# Top of the X,Y valence pair in m-plane InGaN on GaN

## Model and conventions

I take a GaN column of hexagonal cross-section whose side faces are m-planes, with a coherent InGaN layer on each face. The axes are fixed to the crystal: $z$ lies along $c$ and $x$ along one of the $a$ directions. In a face, the in-plane direction perpendicular to $c$ is $\mathbf a'$, at angle $\alpha$ from $x$, and the outward normal is $\mathbf n$, at $\alpha+\pi/2$. I compare face A, with $\alpha=0$, and face B, with $\alpha=\pi/3$.

Energies are electron energies, so the top valence state has the highest energy. Strain components $\varepsilon_{ij}$ are tensor components, negative in compression. The engineering shear strain is $\gamma_{xy}=2\varepsilon_{xy}$.

I treat the layer as bulk, without confinement energy. I set $k_z=0$, $\Delta_3=0$, $A_7=0$ and $\varepsilon_{xz}=\varepsilon_{yz}=0$, which decouples the $Z$ state from the $X,Y$ pair. With $s=\hbar^2k^2/2m_0$ and $k_\pm=k_x\pm ik_y$, the spin-up block in the basis $(X,Y)$ is

$$H=E_0+\begin{pmatrix}\mathrm{Re}K & \mathrm{Im}K-i\Delta_2\\ \mathrm{Im}K+i\Delta_2&-\mathrm{Re}K\end{pmatrix},\qquad E_0=\Delta_1+\lambda+\theta .$$

The spin-down block has $\Delta_2\to-\Delta_2$. Here $\lambda+\theta$ contains $(A_2+A_4)s$ and a strain shift common to both states. The complex number $K$ collects the anisotropic terms, in $A_5k_+^2$ and in $D_5$ times strain. The traceless part of $H$ squares to $\Delta_2^2+|K|^2$ times the unit matrix, hence

$$E_\pm=\Delta_1+\lambda+\theta\pm R,\qquad R=\sqrt{\Delta_2^2+|K|^2}.$$

The numbers belong to a model layer. I assume

- the misfit strains $\varepsilon_a=$ −0.002 along $\mathbf a'$ and $\varepsilon_c=$ −0.0016 along $c$;
- the stiffness ratios $C_{12}/C_{11}=$ 0.4 and $C_{13}/C_{11}=$ 0.3;
- $D_5=$ −3.5 eV and $\Delta_2=$ 5 meV;
- $A_2=$ −0.5, $A_4=$ −3.4 and $A_5=$ −3.3.

The shear strains vanish in the frame $(\mathbf a',\mathbf n,c)$: the one within the face because the lattices are aligned, the other two because the free surface carries no shear stress. Zero normal stress, $C_{12}\varepsilon_a+C_{11}\varepsilon_n+C_{13}\varepsilon_c=0$, then gives

$$\varepsilon_n=-\frac{C_{12}\varepsilon_a+C_{13}\varepsilon_c}{C_{11}},$$

which is 0.00128. The strain difference $\eta=\varepsilon_a-\varepsilon_n$ is −0.00328.

## First attempt: WRONG

**This section contains an error, and its results for face B are false.**

I want the splitting at $k=0$ on both faces. Rotating the strain from the face frame to the crystal axes gives

$$\varepsilon_{xx}-\varepsilon_{yy}=\eta\cos2\alpha,\qquad \varepsilon_{xy}=\tfrac12\eta\sin2\alpha .$$

I store the strain as a Voigt vector, whose sixth component is $\gamma_{xy}=\eta\sin2\alpha$. I put this component into the shear place of the $D_5$ term:

$$K_{\rm wrong}=D_5\left(\varepsilon_{xx}-\varepsilon_{yy}+2i\gamma_{xy}\right)=D_5\eta\left(\cos2\alpha+2i\sin2\alpha\right).$$

On face A the shear is zero, $K$ is 11.5 meV, and the splitting $2R$ is 25.0 meV.

On face B the same line gives $|K_{\rm wrong}|=$ 20.7 meV and a splitting of 42.6 meV. With the polarisation degree $|K|/R$, derived below, the top state would have a degree of 0.972. Its axis, at half the phase of $K_{\rm wrong}$, would lie at 53.1° from $x$.

My wrong conclusion: the pair is split more strongly on face B than on face A.

## The symptom

Faces A and B are related by a rotation through $\pi/3$ about $c$. This rotation belongs to the point group $C_{6v}$ of wurtzite, and it carries the strain of one face into that of the other. The energies at $k=0$ must therefore agree. I found 25.0 meV on one face and 42.6 meV on the other.

The axis fails the same test. On face A, $K$ is real and positive, so the top state is polarised along $\mathbf a'$. On face B it must again lie along $\mathbf a'$, but the attempt puts it 6.95° away.

## The faulty line

The faulty line is

$$K_{\rm wrong}=D_5\left(\varepsilon_{xx}-\varepsilon_{yy}+2i\gamma_{xy}\right).$$

The factor 2 in front of the shear belongs to the tensor component. Since $\gamma_{xy}$ already contains that factor, the line counts it twice. The two correct forms are

$$D_5(\varepsilon_{xx}-\varepsilon_{yy}+2i\varepsilon_{xy})=D_5(\varepsilon_{xx}-\varepsilon_{yy}+i\gamma_{xy}).$$

I can fix the factor from the symmetry. Let the off-diagonal strain term be $\beta D_5\varepsilon_{xy}$ with $\beta$ unknown. For face A the strain matrix is $D_5\eta\,\mathrm{diag}(1,-1)$. Rotating the orbitals through $\alpha$ turns it into

$$D_5\eta\begin{pmatrix}\cos2\alpha&\sin2\alpha\\ \sin2\alpha&-\cos2\alpha\end{pmatrix}.$$

The rotated strain has $\varepsilon_{xy}=\frac12\eta\sin2\alpha$, so its off-diagonal term is $\frac12\beta D_5\eta\sin2\alpha$. At $\alpha=\pi/3$ the sine is not zero, and equality requires $\beta=2$.

## Mended derivation

**Splitting.** The correct coupling is

$$K=A_5\frac{\hbar^2}{2m_0}k_+^2+D_5\left(\varepsilon_{xx}-\varepsilon_{yy}+2i\varepsilon_{xy}\right).$$

At $k=0$ it becomes $K=D_5\eta\,e^{2i\alpha}$. The face angle enters the phase and leaves $|K|$ unchanged. Both faces now have $|K|=$ 11.5 meV and a splitting of 25.0 meV.

The correct splitting at $k=0$ is compared with the one from the faulty line as the face angle $\alpha$ varies, for fixed $\eta=$ −0.00328, $D_5=$ −3.5 eV and $\Delta_2=$ 5 meV. The correct splitting is the same at every angle. The wrong one agrees with it on face A, at $\alpha=0$, but lies well above it on face B.

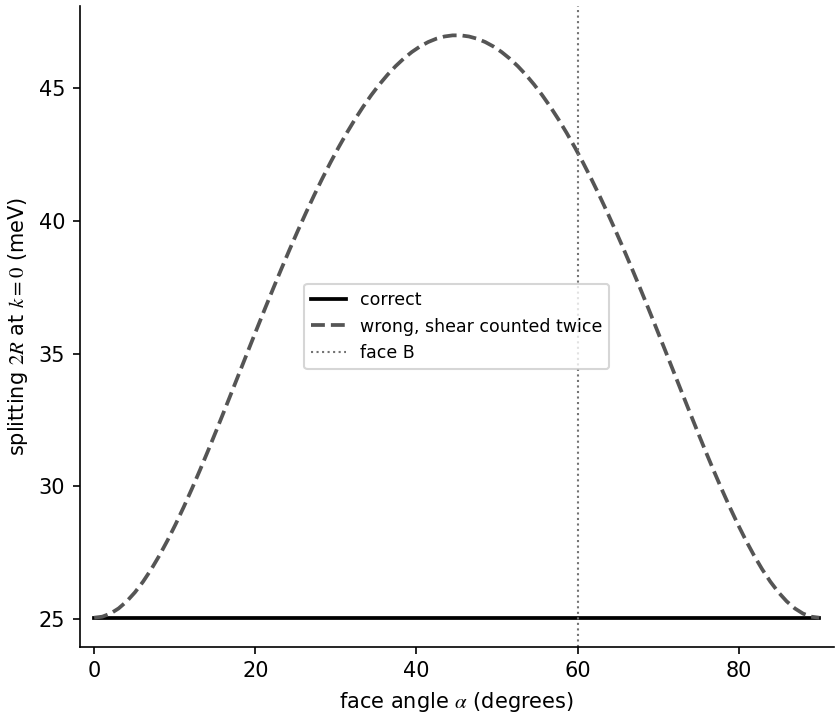

**Polarisation.** I consider light travelling along $c$, with its electric field in the basal plane at angle $\psi$ from $x$. The transition ends in an s-like conduction state with spin conserved, and the momentum matrix elements for $X$ and $Y$ are equal. The projector on the upper state is

$$P_+=\frac12\left(1+\frac{H-E_0}{R}\right).$$

Its expectation value in the real direction $(\cos\psi,\sin\psi)$ gives the relative intensity. The terms in $\pm i\Delta_2$ cancel there, and with $K=|K|e^{i\delta}$

$$I(\psi)=\frac12\left[1+\frac{|K|}{R}\cos(2\psi-\delta)\right].$$

The spin-down state gives the same expression, so an equally populated spin pair does too. The linear polarisation degree and its axis follow:

$$p=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}=\frac{|K|}{\sqrt{|K|^2+\Delta_2^2}},\qquad \psi_{\max}=\frac{\delta}{2}.$$

For the model layer $p=$ 0.917 on both faces. Since $D_5\eta>0$, $\delta=2\alpha$ and the axis is $\mathbf a'$ on both.

**Masses without strain.** I define the hole mass along a fixed direction by $\hbar^2k/m=-dE/dk$, which is $m_0/m=-dE/ds$. Without strain $|K|=|A_5|s$, and

$$\frac{m_0}{m_\pm}=-(A_2+A_4)\mp|A_5|\,p(k),\qquad p(k)=\frac{|A_5|s}{\sqrt{\Delta_2^2+A_5^2s^2}} .$$

At $k\to0$ both inverse masses equal $-(A_2+A_4)$, here 3.90. For $|K|\gg\Delta_2$ and $A_5<0$ they tend to $-(A_2+A_4\mp A_5)$, here 0.600 for the upper state and 7.20 for the lower. The crossover point $|K|=\Delta_2$ lies at

$$k_c=\sqrt{\frac{2m_0\Delta_2}{\hbar^2|A_5|}},$$

which is 0.199 nm⁻¹ in the model.

**Masses with strain.** At $k=0$ the strain part of $K$ sets $p$ and $\delta$. For a wave vector at angle $\varphi$ from $x$, the first-order change of $|K|^2$ is $2|K|A_5s\cos(2\varphi-\delta)$. The top state therefore has

$$\frac{m_0}{m(\varphi)}=-\left[A_2+A_4+p\,A_5\cos(2\varphi-\delta)\right].$$

The same $p$ thus governs the polarisation and the mass anisotropy. With $\delta=2\alpha$, the mass along $\mathbf n$ is $m_0/[-(A_2+A_4-pA_5)]$, or 1.14 $m_0$. Along $\mathbf a'$ it is $m_0/[-(A_2+A_4+pA_5)]$, or 0.144 $m_0$.

## Size of the error

For any face angle the slip multiplies the coupling by

$$\frac{|K_{\rm wrong}|}{|K|}=\sqrt{\cos^22\alpha+4\sin^22\alpha}=\sqrt{1+3\sin^22\alpha}.$$

The factor is 1 on face A, where the slip stays hidden, and $\sqrt{13}/2$ on face B. For face B of the model layer I get:

| Quantity at $k=0$ | Wrong | Correct |
|---|---:|---:|
| $\lvert K\rvert$ (meV) | 20.7 | 11.5 |
| Splitting $2R$ (meV) | 42.6 | 25.0 |
| Polarisation degree $p$ | 0.972 | 0.917 |
| Axis measured from $\mathbf a'$, magnitude (degrees) | 6.95 | 0 |
| Top-state mass along $\mathbf n$ ($m_0$) | 1.27 | 1.14 |

The wrong splitting is too large by 17.5 meV, or 70.0% of the correct value. The polarisation degree changes by a smaller fraction, 6.02%. The minimum intensity, $I_{\min}=(1-p)/2$, is more sensitive: the correct value is 2.97 times the wrong one.